# Notes on Hillert's steady grain size distribution in a two-dimensional film

**The statement.** Let grains of radius $R$ grow or shrink at the rate

$$\frac{dR}{dt}=c\left(\frac1{R_c}-\frac1R\right),\qquad c>0,$$

while their total area stays constant. The smooth self-similar distribution of $u=R/R_c$ is

$$P(u)=\frac{8e^2\,u}{(2-u)^4}\exp\!\left(-\frac{4}{2-u}\right)\quad(0<u<2),\qquad P(u)=0\quad(u\ge 2),$$

and the mean radius equals $R_c$. The notes below supply the steps, each under the phrase that it explains.

## "Radius", "rate" and "smooth": the premises

1. Every grain boundary runs through the full film thickness. A grain is then described by its area $A$ in the film plane, and its radius is defined by $A=\pi R^2$.
2. The rate law above holds for every grain, with the same constant $c$ and the same critical radius $R_c(t)$. The unit of $c$ is area per time.
3. $f(R,t)\,dR$ is the number of grains per unit film area with radius between $R$ and $R+dR$. Grains disappear at $R=0$ at a finite rate, and none are created. The grains fill the film, so $\int_0^\infty \pi R^2 f\,dR=1$. The density falls off at large $R$ fast enough for $R^2 f\,dR/dt$ to vanish there.
4. The distribution is self-similar: $f=(N/R_c)\,P(R/R_c)$, where $N(t)$ is the number of grains per unit film area, $P\ge0$ and $\int_0^\infty P\,du=1$.
5. $P$ has derivatives of every order at each $u>0$. This premise does real work, as a later note proves.

## "The mean radius equals $R_c$": this needs no distribution

Write $v=dR/dt$. Since grains move along the $R$ axis without being created, premise 3 gives the continuity equation

$$\frac{\partial f}{\partial t}+\frac{\partial (fv)}{\partial R}=0 .$$

Multiply by $\pi R^2$ and integrate. The first term is the time derivative of a constant area. The second is integrated by parts, and its boundary terms vanish: at $R=0$ because $fv$ is finite there, at large $R$ by premise 3. What remains is

$$0=\int_0^\infty 2\pi R\,v f\,dR=2\pi c\int_0^\infty\left(\frac{R}{R_c}-1\right)f\,dR=2\pi cN\left(\frac{\langle R\rangle}{R_c}-1\right).$$

Hence $R_c=\langle R\rangle$ at every time. Premises 4 and 5 were not used. The critical radius is therefore no free parameter: area conservation fixes it.

## "Self-similar": why the mean radius follows a square-root law

Let $m_2=\int_0^\infty u^2P\,du$. The area condition reads $\pi N R_c^2m_2=1$, so $N\propto R_c^{-2}$ and $f\propto R_c^{-3}P(u)$. Insert this into the continuity equation, using $\partial u/\partial t=-u\dot R_c/R_c$ and $v=(c/R_c)(1-1/u)$. After division by the common factor,

$$-\kappa\,(3P+uP')+\frac{d}{du}\left[\left(1-\frac1u\right)P\right]=0,\qquad \kappa=\frac{R_c\dot R_c}{c}.$$

The expression $3P+uP'$ cannot vanish for all $u$, because $P$ would then be proportional to $u^{-3}$ and could not be normalised. At some $u$ the equation can thus be solved for $\kappa$, and the answer contains no time. So $\kappa$ is constant, and

$$R_c^2(t)=R_c^2(0)+2\kappa c\,t .$$

The sign of $\kappa$ follows from the number of grains. $N$ cannot rise, since grains leave at $R=0$ and none are created. With $N\propto R_c^{-2}$ this means $\kappa\ge0$.

## "Steady": the equation in its useful form

The relative size of one grain changes at the rate

$$\frac{du}{dt}=\frac{v}{R_c}-\frac{u\dot R_c}{R_c}=\frac{c}{R_c^2}\,w(u),\qquad w(u)=1-\frac1u-\kappa u=-\frac{\kappa u^2-u+1}{u}.$$

Since $(\kappa uP)'=\kappa P+\kappa uP'$, the equation for $P$ becomes

$$(wP)'=2\kappa P .$$

With $J=-wP$, the scaled flux of grains toward smaller $u$, this reads

$$J'=-2\kappa P=\frac{2\kappa}{w}J=-\frac{2\kappa u}{\kappa u^2-u+1}\,J .$$

Everything now depends on the zeros of $\kappa u^2-u+1$, whose discriminant is $1-4\kappa$.

## "The" distribution: how $\kappa=1/4$ is selected

**$\kappa=0$.** Here $(1-1/u)P$ is constant. Its value at $u=1$ is zero, so $P$ vanishes. This case is excluded.

**$\kappa>1/4$.** There are no real zeros. Writing $2\kappa u=(2\kappa u-1)+1$ gives

$$J=\frac{C}{\kappa u^2-u+1}\exp\!\left(-\int_0^u\frac{ds}{\kappa s^2-s+1}\right).$$

The integral stays finite as $u\to\infty$, so $J$ falls as $u^{-2}$ and $P=-J/w$ falls as $u^{-3}$. Then $\int u^2P\,du$ diverges logarithmically, and the grains would have infinite total area. This case is excluded.

**$0<\kappa<1/4$.** There are two positive zeros $u_1<u_2$. Partial fractions give

$$\frac{J'}{J}=-\frac{2u}{(u-u_1)(u-u_2)}=\frac{p}{u-u_1}-\frac{p+2}{u-u_2},\qquad p=\frac{2u_1}{u_2-u_1}>0,$$

and therefore, on each interval between zeros,

$$P=C\,u\,|u-u_1|^{p-1}\,|u-u_2|^{-p-3}.$$

The constant $C$ may differ between intervals. On both sides of $u_2$ it must be zero, since $P$ would diverge there. What is left lives on $0<u<u_1$ and ends as $(u_1-u)^{p-1}$. If $p-1$ is a whole number $n$, the $n$th derivative jumps at $u_1$. If it is not, some derivative is unbounded there. Premise 5 excludes both possibilities.

**$\kappa=1/4$** is the remaining value, and the note on the integration shows that it satisfies every premise.

## Why the smoothness premise cannot be dropped

Take $\kappa=2/9$. The zeros are $u_1=3/2$ and $u_2=3$, so $p=2$, and the normalised solution is

$$Q(u)=\frac49\,\frac{u\,(1-2u/3)}{(1-u/3)^5}\quad(0<u<3/2),\qquad Q(u)=0\quad(u\ge3/2).$$

It is nonnegative, has unit integral and unit mean, and conserves area under the same rate law. Its slope jumps at $u=3/2$. The rate law and area conservation thus admit more than one self-similar density; smoothness selects Hillert's.

The selection by smoothness is illustrated by plotting $Q$, with $\kappa=2/9$, and Hillert's $P$, with $\kappa=1/4$, against the relative radius $u$. The curve of $Q$ has the higher peak and meets zero with a kink at $u=3/2$, while that of $P$ flattens out smoothly toward $u=2$.

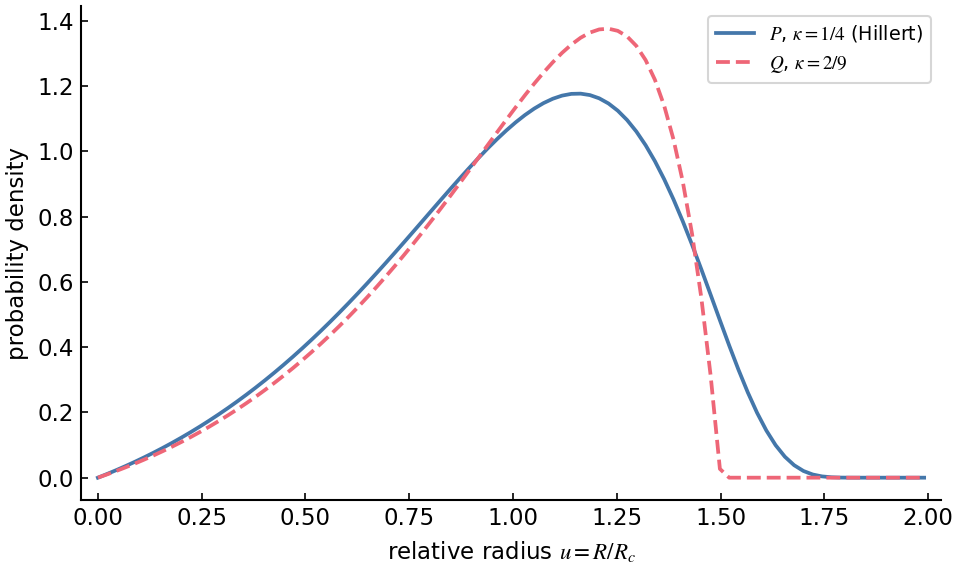

## "$8e^2$" and "$(2-u)^{-4}$": the integration

For $\kappa=1/4$ the two zeros merge at $u=2$:

$$w=-\frac{(2-u)^2}{4u},\qquad \frac{J'}{J}=-\frac{2u}{(2-u)^2}=-\frac{4}{(2-u)^2}+\frac{2}{2-u}.$$

The last step used $u=2-(2-u)$. Integration for $u<2$ gives

$$J=\frac{B}{(2-u)^2}\exp\!\left(-\frac4{2-u}\right).$$

For $u>2$ the same integration gives a multiple of $(u-2)^{-2}\exp[4/(u-2)]$, which diverges at $u=2$. Its coefficient must be zero, so $P=0$ above 2.

The constant $B$ needs no separate normalisation integral. Since $J'=-P/2$ and $J\to0$ as $u\to2$,

$$J(0)=\frac12\int_0^2P\,du=\frac12 .$$

The formula gives $J(0)=Be^{-2}/4$, hence $B=2e^2$. Finally,

$$P=-\frac Jw=\frac{4u}{(2-u)^2}\,J=\frac{8e^2u}{(2-u)^4}\exp\!\left(-\frac4{2-u}\right).$$

Each derivative of this expression is a rational function times the exponential. All of them tend to zero as $u\to2$ from below, so $P$ joins the zero function smoothly and premise 5 is met.

## "Zero above 2": what the cutoff means for one grain

For $0<u<2$ the function $w$ is negative. The relative size $u$ of each grain therefore falls, although the rate law makes $R$ itself increase while $u>1$. Such a grain grows, but the mean grows faster in proportion. Once $u$ has dropped below 1, the grain also shrinks in absolute size.

## Three quantities that follow at once

**Fraction of larger grains.** Integrating $J'=-P/2$ from $u$ to 2 gives the number fraction with relative radius above $u$:

$$S(u)=2J(u)=\frac{4e^2}{(2-u)^2}\exp\!\left(-\frac4{2-u}\right).$$

In particular, $S(1)=4/e^2=$ 0.541, so more than half of the grains are larger than the mean radius.

**Most frequent radius.** Setting the derivative of $\ln P$ to zero gives

$$\frac1u+\frac4{2-u}-\frac4{(2-u)^2}=\frac{4-3u^2}{u(2-u)^2}=0,$$

so the maximum lies at $u=2/\sqrt3$, above the mean.

**Mean grain area.** Integration by parts gives $m_2=2\int_0^2uS\,du$. With $s=1/(2-u)$, so that $ds=du/(2-u)^2$,

$$m_2=8e^2\int_{1/2}^{\infty}\left(2-\frac1s\right)e^{-4s}\,ds=4-8e^2E_1(2),\qquad E_1(x)=\int_x^\infty\frac{e^{-y}}{y}\,dy .$$

Its value is 1.109. The mean grain area is $\pi m_2R_c^2$, and the number of grains per unit film area is $N=1/(\pi m_2R_c^2)$.

## Numerical illustration: a polycrystalline Si film after a long anneal

Consider a model polycrystalline Si film that meets the five premises. It is held at a fixed high temperature for 14400 s. The growth constant is assumed to be $c=$ 5 nm²/s, and the mean radius at the start is assumed to be 50 nm. The size distribution is assumed to have its self-similar form from the start.

With $\kappa=1/4$ the growth law is $R_c^2(t)=R_c^2(0)+ct/2$. The results after the anneal are:

| Quantity | Formula | Value |
|---|---|---|
| Mean radius | $R_c=\sqrt{R_c^2(0)+ct/2}$ | 196 nm |
| Most frequent radius | $2R_c/\sqrt3$ | 227 nm |
| Upper limit of radius | $2R_c$ | 392 nm |
| Grains per film area | $N=1/(\pi m_2R_c^2)$ | 7.45 × 10⁸ cm⁻² |
| Surviving fraction of grains | $R_c^2(0)/R_c^2(t)$ | 0.0649 |

To count the grains with radius above 300 nm, form $u_s=$ 1.53. This lies below the cutoff, and $S(u_s)=$ 0.0273. The density of these large grains is $N\,S(u_s)=$ 2.04 × 10⁷ cm⁻². These values belong to the model film with its assumed growth constant and starting state.